\section*{Why does my Avrami slope start huge and never settle?}

I am testing an analysis on a model of self-annealing copper. In the model, the fine grains of a plated film are replaced by large ones at constant temperature, and the change is followed by X-ray texture. The record starts 3 h after plating ends. The intensity stays flat at first, then passes from its old level to a new one.

I convert the intensity to a transformed fraction $X$ and plot $\ln[-\ln(1-X)]$ against $\ln t$, with $t$ counted from the end of plating. The noise-free data were generated with an assumed Avrami exponent of 3, an assumed rate constant of 0.1 per hour and an assumed incubation time of 5 h. Yet the line through the points at $X=0.1$ and $X=0.9$ has a slope of 4.92, and the local slope at the first of these points is larger still.

Where does the false exponent come from? Can I trust the slope at late times? And would it help to count time from the start of the record instead?

\section*{Answer}

The exponent is false because the transformation and your time axis have different zeros. The film begins to transform at the end of the incubation time $t_0$, while your logarithm is taken of the time since plating. The local slope is then too large by the factor $t/(t-t_0)$. The late slope is not safe in your model, and starting the clock with the record removes part of the error but not all of it.

Here is the statement to be derived. Let $X=0$ up to $t=t_0$, and afterwards
\begin{equation}
X(t)=1-\exp\left\{-[k(t-t_0)]^n\right\},\qquad t>t_0,
\label{law}
\end{equation}
with constants $k>0$, $n>0$ and $t_0>0$. Define the local Avrami slope on the plating clock as
\begin{equation}
n_{\mathrm{app}}=\frac{d\,\ln[-\ln(1-X)]}{d\,\ln t}.
\label{def}
\end{equation}
Then
\begin{equation}
n_{\mathrm{app}}=\frac{n\,t}{t-t_0},\qquad t>t_0.
\label{result}
\end{equation}
Inside logarithms, times stand for their values in hours. Another unit of time shifts the plot sideways and leaves every slope as it was. I also use the abbreviation
\begin{equation}
E=-\ln(1-X),\qquad\mbox{so that}\qquad 1-X=e^{-E}.
\label{E}
\end{equation}

\subsection*{First derivation: differentiate the plotted quantity}

This route takes the law (\ref{law}) as given and follows it through the two logarithms of the plot. From (\ref{law}) and (\ref{E}),
\begin{equation}
E=[k(t-t_0)]^n .
\end{equation}
The vertical coordinate of the Avrami plot is therefore
\begin{equation}
\ln E=n\ln k+n\ln(t-t_0).
\label{vertical}
\end{equation}
This is a straight line of slope $n$ if the horizontal coordinate is $\ln(t-t_0)$. Your horizontal coordinate is $\ln t$. Differentiating (\ref{vertical}) with respect to $t$ gives
\begin{equation}
\frac{d\ln E}{dt}=\frac{n}{t-t_0}.
\end{equation}
Since $d\ln t/dt=1/t$, the chain rule gives
\begin{equation}
n_{\mathrm{app}}=\frac{d\ln E/dt}{d\ln t/dt}=\frac{n/(t-t_0)}{1/t}=\frac{n\,t}{t-t_0},
\end{equation}
which is (\ref{result}).

The two ends of the curve follow from the excess over the true exponent,
\begin{equation}
n_{\mathrm{app}}-n=\frac{n\,t_0}{t-t_0}.
\label{excess}
\end{equation}
As $t$ falls towards $t_0$, the denominator goes to zero through positive values and the slope diverges. As $t$ grows, the excess falls steadily towards zero. To have $n_{\mathrm{app}}$ within a fraction $\varepsilon$ of $n$, we need $t_0/(t-t_0)\le\varepsilon$, that is,
\begin{equation}
t\ge t_0\left(1+\frac{1}{\varepsilon}\right).
\label{tol}
\end{equation}
A small $\varepsilon$ thus requires $t$ to be much larger than $t_0$.

\subsection*{Second derivation: count grains, then fit a touching curve}

This route does not start from (\ref{law}), and it does not differentiate the double logarithm. It obtains the transformation rate from the growth of grains. It then asks which incubation-free Avrami law would reproduce one reading of $X$ together with its rate of change.

\textbf{Step 1: the transformed area.} Take a wide film in which each new grain is a flat disc that spans the film thickness. No nucleus is active before $t_0$. Write $\tau=t-t_0$ for the time since onset. Up to time $\tau$, the number of nuclei born per unit area is $N_1\tau^a$ with $a>0$. Their positions are random and independent, with Poisson statistics, and every disc grows in radius at the same constant speed $G$.

Let the discs grow freely through one another, and let nuclei also be born inside transformed area. Such an extra nucleus changes nothing: its edge moves at the speed of the edge of the disc that surrounds it, so it never gets out. The transformed area is then the area covered by at least one free disc.

Now pick a point of the film. It is covered at time $\tau$ by a disc born at time $s$ if that disc's centre lies within the distance $G(\tau-s)$. The expected number of such centres born between $s$ and $s+ds$ is
\begin{equation}
\pi G^2(\tau-s)^2\,aN_1s^{a-1}\,ds .
\end{equation}
Adding the contributions of all birth times gives the expected number of discs over the point. For Poisson statistics, the probability that there are none is the exponential of minus this number. That probability is $1-X$, so by (\ref{E}) the expected number is $E$:
\begin{equation}
E=\int_0^{\tau}\pi G^2(\tau-s)^2\,aN_1s^{a-1}\,ds .
\end{equation}
The substitution $s=\tau u$ takes all dependence on $\tau$ out of the integral:
\begin{equation}
E=\pi G^2N_1\tau^{a+2}\;a\int_0^1u^{a-1}(1-u)^2\,du .
\end{equation}
Expanding the square and integrating term by term,
\begin{equation}
a\left(\frac1a-\frac{2}{a+1}+\frac{1}{a+2}\right)=\frac{2}{(a+1)(a+2)},
\end{equation}
and hence
\begin{equation}
E=\frac{2\pi G^2N_1}{(a+1)(a+2)}\,\tau^{n},\qquad n=a+2 .
\label{count}
\end{equation}
A constant nucleation rate, $a=1$, gives $n=3$ and $E=\pi G^2N_1\tau^3/3$. The prefactor in (\ref{count}) plays the part of $k^n$.

\textbf{Step 2: the true rate.} Because $E$ is proportional to $\tau^n$, its rate of change is $nE/\tau$. With $X=1-e^{-E}$,
\begin{equation}
\frac{dX}{dt}=(1-X)\,\frac{nE}{t-t_0}.
\label{rate}
\end{equation}
The time in the denominator is the time for which grains have been growing.

\textbf{Step 3: the law of someone who ignores incubation.} That person describes the film by
\begin{equation}
X_m(t)=1-\exp\left[-(Kt)^m\right],
\end{equation}
with $K$ and $m$ free. The rate of this trial law is
\begin{equation}
\frac{dX_m}{dt}=(1-X_m)\,\frac{m\,(Kt)^m}{t}.
\end{equation}
At a chosen time $t_1>t_0$, adjust $K$ and $m$ until the trial law has the film's value $X_1$ and also the film's rate. Equal values require $(Kt_1)^m=E_1$. Equal rates then require
\begin{equation}
(1-X_1)\frac{mE_1}{t_1}=(1-X_1)\frac{nE_1}{t_1-t_0}.
\end{equation}
The common factors $1-X_1$ and $E_1$ are positive and cancel, which leaves
\begin{equation}
m=\frac{n\,t_1}{t_1-t_0}.
\label{touch}
\end{equation}

\textbf{Step 4: why $m$ is the plotted slope.} In the Avrami plot the trial law is the straight line $m\ln K+m\ln t$, with slope $m$. It meets the film's curve at $t_1$ with the same $X$ and the same $dX/dt$. Both plot coordinates are smooth functions, one of $X$ and one of $t$, with nonzero derivatives for $0<X<1$ and $t>0$. The two curves therefore also share their tangent in the plot. The line is the tangent, so $m=n_{\mathrm{app}}(t_1)$, and (\ref{touch}) is again (\ref{result}).

This route shows what the false exponent does. The relative growth rate of $E$ is fixed by the film. The trial law has to produce it as $m/t$ instead of $n/(t-t_0)$. Since $t$ is the longer time, $m$ has to be the larger exponent.

\subsection*{What each route assumes}

\textbf{The first route} assumes the closed form (\ref{law}) with constant $k$, $n$ and $t_0$. It holds for every $n>0$ and needs no picture of nuclei, grain shapes or growth. In return, it gives no reason why $E$ should be a power of $t-t_0$.

\textbf{The second route} derives that power from a mechanism, and so assumes more:
\begin{itemize}
\item nuclei are placed at random and independently, and none is active before $t_0$;
\item the number born grows as a power of the time since onset;
\item grains are discs through the full thickness, with one constant edge speed;
\item the film is so wide that points near its rim do not count.
\end{itemize}
With $a>0$ these premises cover $n>2$. If all nuclei become active together at $t_0$, with $N_1$ per unit area, then $E=\pi G^2N_1\tau^2$, and Steps 2 to 4 apply unchanged with $n=2$.

\textbf{Both routes} assume one onset for the whole film, constant temperature in the sense that $k$ or $G$ does not drift, and a correct value of $X$. For a texture record, the last premise can be written as a linear mixture of intensities,
\begin{equation}
J=(1-X)J_{\mathrm i}+XJ_{\mathrm f},\qquad X=\frac{J-J_{\mathrm i}}{J_{\mathrm f}-J_{\mathrm i}},
\label{J}
\end{equation}
where $J_{\mathrm i}$ belongs to the untransformed film and $J_{\mathrm f}$ to the fully transformed one. In your model the record starts at 3 h and the onset comes at 5 h, so the flat part between them supplies $J_{\mathrm i}$.

\subsection*{Your numbers}

Inverting (\ref{law}) gives the time at which a chosen fraction is reached,
\begin{equation}
t=t_0+\frac{[-\ln(1-X)]^{1/n}}{k}.
\label{time}
\end{equation}
For your assumed parameters, (\ref{time}) and (\ref{result}) give the first three columns below. The last column is the slope on the clock of the record, which is derived further down.

\begin{center}
\begin{tabular}{cccc}
$X$ & $t$ (h) & slope, plating clock & slope, record clock\\
\hline
0.1 & 9.72 & 6.18 & 4.27\\
0.5 & 13.8 & 4.69 & 3.68\\
0.9 & 18.2 & 4.14 & 3.45
\end{tabular}
\end{center}

The true exponent of the model is 3, and every entry in the two slope columns lies above it.

Your straight line joins two readings, at $t_1$ and $t_2$. Its slope is
\begin{equation}
p=\frac{\ln(E_2/E_1)}{\ln(t_2/t_1)}
=n\,\frac{\ln[(t_2-t_0)/(t_1-t_0)]}{\ln(t_2/t_1)} ,
\label{secant}
\end{equation}
which is the average of $n_{\mathrm{app}}$ over $\ln t$ between the readings. It therefore lies between the local slopes at the two ends. For the first and last rows of the table it is 4.92, the value you found.

Read through (\ref{count}), this false exponent would suggest $a=n-2=2.92$, a nucleation rate that rises with time. The assumed exponent corresponds to $a=1$, a constant nucleation rate. Neglecting the incubation time thus changes the mechanism inferred from the plot, as well as a fitted number.

\subsection*{Is the late slope safe?}

Eliminating $t$ from (\ref{result}) with (\ref{time}) gives the slope at a given transformed fraction:
\begin{equation}
n_{\mathrm{app}}=n\left\{1+\frac{k\,t_0}{[-\ln(1-X)]^{1/n}}\right\}.
\label{byX}
\end{equation}
What counts is the product $kt_0$, the incubation time measured against the time scale of the transformation. Waiting helps through the slowly growing denominator, while the untransformed remainder $1-X$ disappears.

Suppose you want the slope to be within 10 percent of $n$. By (\ref{tol}) you must wait until $t=55$ h. At that time $E=125$, and the remainder is $e^{-E}$. Suppose instead that your record can follow the remainder down to an assumed value of 0.01. Then the last usable reading comes at 21.6 h, where the slope is still 3.90. In this model the record ends before the slope has come within the chosen tolerance.

\subsection*{Would it help to start the clock with the record?}

Let the clock read zero at time $t_{\mathrm c}$ after plating, so that it shows $t-t_{\mathrm c}$. The first derivation goes through with $d\ln(t-t_{\mathrm c})/dt=1/(t-t_{\mathrm c})$, and the slope becomes
\begin{equation}
n_{\mathrm{app}}^{(\mathrm c)}=n\,\frac{t-t_{\mathrm c}}{t-t_0}.
\label{clock}
\end{equation}
There are three cases, for readings with $t>t_0$ and $t>t_{\mathrm c}$:
\begin{itemize}
\item If $t_{\mathrm c}<t_0$, the slope is too large and diverges at the onset.
\item If $t_{\mathrm c}=t_0$, the slope is $n$ at every reading.
\item If $t_{\mathrm c}>t_0$, the slope is too small and starts from zero.
\end{itemize}
Your record clock has $t_{\mathrm c}=3$ h and belongs to the first case. It lowers the slope of the two-reading line from 4.92 to 3.78, which is still above 3. The start of the measurement is a date in your schedule, and the film's onset is a different one.

The three cases of (\ref{clock}) are plotted here as the local slope against the time since plating, with $n=3$ and $t_0=5$ h held fixed; for the third case, the clock is started 2 h after the onset. The slopes on the plating clock and the record clock fall towards $n$ from above, and the slope on the late clock rises towards it from below. Only the clock started at the onset gives $n$ at every reading.

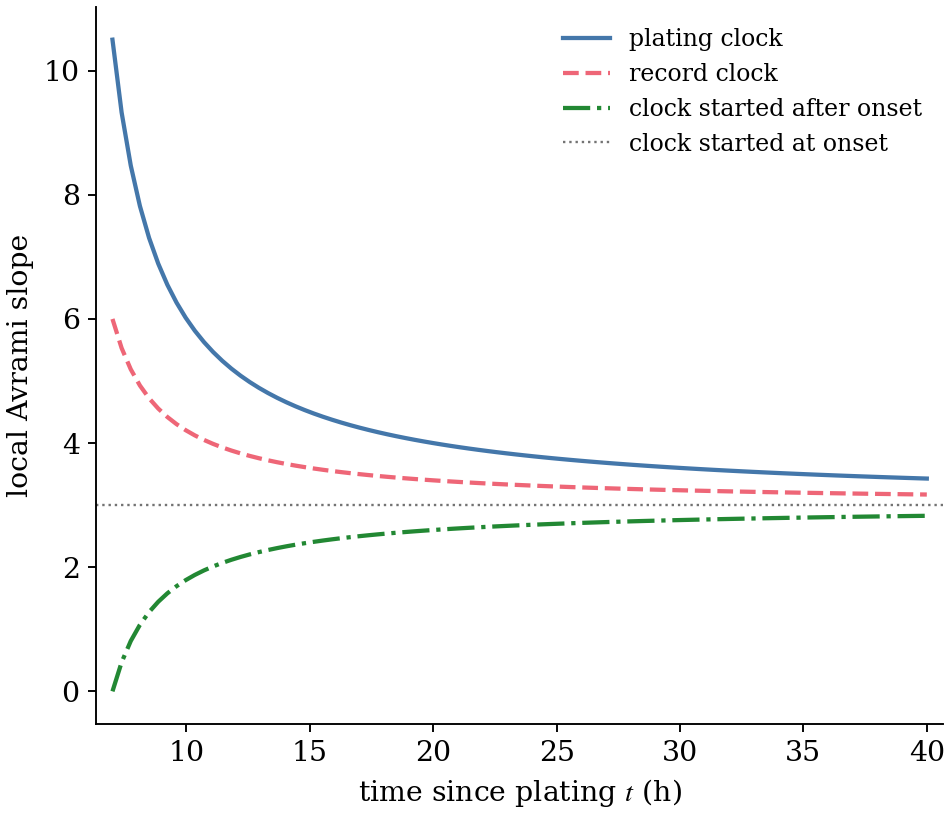

A record that starts after the onset has a second problem. Its first intensity is no longer $J_{\mathrm i}$. Let $E_{\mathrm s}$ be the value of $E$ when the record starts. If the first intensity is nevertheless used for $J_{\mathrm i}$ in (\ref{J}), the remainder is rescaled to start from one, and the plotted quantity becomes $\ln(E-E_{\mathrm s})$. Just after the start, $E-E_{\mathrm s}$ grows in proportion to the time on the record clock, because $dE/dt$ is finite and positive there. The plot then begins with a slope of 1, whatever the value of $n$. A reading taken before the onset, where $X=0$, would supply $J_{\mathrm i}$.

\subsection*{How to get the true exponent from the same record}

You can recover both $n$ and $t_0$ from the false slopes. Divide each clock reading by the local slope found on that clock. By (\ref{clock}),
\begin{equation}
\frac{t-t_{\mathrm c}}{n_{\mathrm{app}}^{(\mathrm c)}}=\frac{t-t_0}{n}.
\label{remedy}
\end{equation}
Plotted against $t$, the left side is a straight line of slope $1/n$ that crosses zero at $t=t_0$. This holds for any choice of $t_{\mathrm c}$, so the plating clock is as good as the record clock. Two readings on the plating clock, with local slopes $p_1$ and $p_2$, are enough:
\begin{equation}
n=\frac{t_2-t_1}{t_2/p_2-t_1/p_1},\qquad
t_0=t_1-\frac{n\,t_1}{p_1}.
\end{equation}
With the local slopes at $X=0.1$ and $X=0.9$, these formulas return $n=3$ and $t_0=5$ h, the values you put into the model. Then replot $\ln[-\ln(1-X)]$ against $\ln(t-t_0)$. By (\ref{vertical}), the result is a straight line whose slope is the true exponent.